# How carbon raises the HfCl₄ pressure over HfO₂

The first reaction releases oxygen and the second takes it up:

$$\mathrm{HfO_2(s)+2\,Cl_2=HfCl_4+O_2}\quad(K),\qquad \mathrm{C(s)+\tfrac12 O_2=CO}\quad(K_c).$$

**Conventions.** Every pressure inside an equilibrium constant is divided by $p^\circ$ = 10⁵ Pa. The gases are ideal, the solids are pure with unit activity, and no species or reactions enter beyond those written. Write

$$a=\frac{p(\mathrm{Cl_2})}{p^\circ},\quad b=\frac{p(\mathrm{CO})}{p^\circ},\quad x=\frac{p(\mathrm{HfCl_4})}{p^\circ},\quad z=\frac{p(\mathrm{O_2})}{p^\circ}.$$

## 1. A box with two unknowns

Take a gas volume $V$ at temperature $T$. Reservoirs supply HfO₂ and C at constant chemical potential and hold $a$ and $b$ fixed. HfCl₄ and O₂ cannot leave the box, which starts without them.

**Predict:** how many independent numbers describe the state of the box?

Two: $x$ and $z$. In units of $p^\circ V/RT$ moles, the first reaction has run by $x$. It released $x$ of O₂, of which $z$ remains. Carbon has therefore taken up $x-z$ of O₂, and the second reaction has run by $2(x-z)$.

An ideal gas of $n$ moles contributes $n(\mu-RT)$ to the Helmholtz energy. Add these terms for HfCl₄ and O₂, then subtract the chemical potentials of everything drawn from the reservoirs and add that of the CO returned. With $\Delta G^\circ=-RT\ln K$ for each reaction, the potential to be minimised is $p^\circ V f$ plus a constant, where

$$f=x(\ln x-1)+z(\ln z-1)-x\ln(Ka^2)-2(x-z)\ln\frac{K_c}{b}.$$

## 2. Find the minimum

**Predict:** does the equation for $z$ contain chlorine?

Differentiate:

$$\frac{\partial f}{\partial z}=\ln z+2\ln\frac{K_c}{b}=0\;\Rightarrow\; z=\frac{b^2}{K_c^2},$$

$$\frac{\partial f}{\partial x}=\ln x-\ln(Ka^2)-2\ln\frac{K_c}{b}=0\;\Rightarrow\; \boxed{x=\frac{K K_c^2 a^2}{b^2}}.$$

Chlorine is absent from $z$: carbon and the imposed CO pressure together fix the oxygen pressure. The second derivatives are $1/x$ and $1/z$, and the mixed one is zero. Hence $f$ is strictly convex for positive $x$ and $z$, and this minimum is unique.

## 3. Switch the carbon reaction off

**Predict:** what constraint replaces the carbon equilibrium?

All released oxygen now stays in the box, so $z=x$. The potential becomes

$$f_0=2x(\ln x-1)-x\ln(Ka^2),$$

and its minimum is at

$$x_0=\sqrt K\,a.$$

The enhancement at the same chlorine pressure is

$$E=\frac{x}{x_0}=\frac{\sqrt K\,K_c^2\,a}{b^2}=\frac{x_0}{z}.$$

The last form gives its meaning: the HfCl₄ pressure rises by the factor by which carbon lowers the oxygen pressure. Carbon enhances chlorination in this comparison when $b^2<\sqrt K\,K_c^2a$. Above that CO pressure, $E$ is less than 1.

## 4. Put in numbers

Let $T$ = 1000 K, $p(\mathrm{Cl_2})$ = 10⁻³ Pa and $p(\mathrm{CO})$ = 10⁴ Pa. The assumed standard reaction Gibbs energies are 200 kJ/mol for oxide chlorination and −200 kJ/mol for CO formation, each per reaction as written. The results below belong to this model.

The constants are $K$ = 3.57 × 10⁻¹¹ and $K_c$ = 2.80 × 10¹⁰.

**Predict:** the first reaction has a positive standard Gibbs energy. Can the combined reaction still have a negative one?

Yes. Two CO molecules form per HfO₂ unit, so the sum is −200 kJ/mol.

| Quantity | Carbon reaction off | Carbon reaction on |
|---|---:|---:|
| $p(\mathrm{HfCl_4})$ / Pa | 5.98 × 10⁻⁹ | 28.0 |
| $p(\mathrm{O_2})$ / Pa | 5.98 × 10⁻⁹ | 1.28 × 10⁻¹⁸ |

The enhancement is $E$ = 4.68 × 10⁹.

## 5. Compare with the general law

For an oxide $\mathrm{MO}_y$,

$$\mathrm{MO}_y+\tfrac n2\mathrm{Cl_2}=\mathrm{MCl}_n+\tfrac y2\mathrm{O_2},$$

the equilibrium constant gives, with all pressures in units of $p^\circ$,

$$p(\mathrm{MCl}_n)=K\,p(\mathrm{Cl_2})^{n/2}\,p(\mathrm{O_2})^{-y/2}.$$

**Predict:** which power of $K_c$ appears once oxygen is eliminated?

Carbon saturation gives $p(\mathrm{O_2})=[p(\mathrm{CO})/K_c]^2$. Raising this to the power $-y/2$ yields

$$p(\mathrm{MCl}_n)=K\,K_c^{\,y}\,p(\mathrm{Cl_2})^{n/2}\,p(\mathrm{CO})^{-y}.$$

For HfO₂ and HfCl₄, $y=2$ and $n=4$. The general law then becomes the boxed result of the two-variable box, with no remainder.

**Final check:** halve the CO pressure at fixed $T$ and chlorine pressure. What happens to the HfCl₄ pressure?

It rises fourfold, to 112 Pa in the numerical model, because $x$ varies as $b^{-2}$.

At every CO pressure shown, the HfCl₄ curve with carbon lies as far above the carbon-free line as the O₂ curve lies below it. The logarithmic plot gives the equilibrium pressures against $p(\mathrm{CO})$ at $T$ = 1000 K and $p(\mathrm{Cl_2})$ = 10⁻³ Pa, with the reaction Gibbs energies of the numerical model. Lowering the CO pressure widens both gaps equally, since $E=x/x_0=x_0/z$.

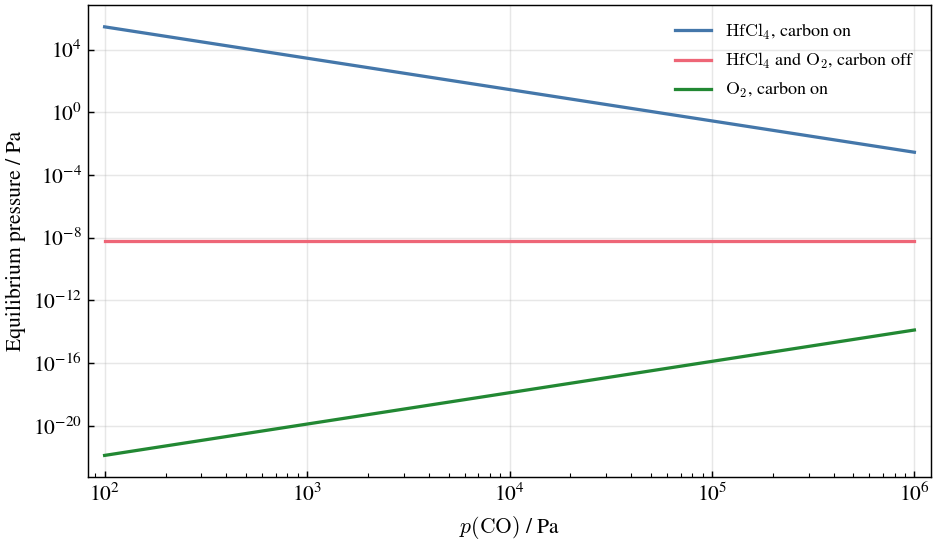

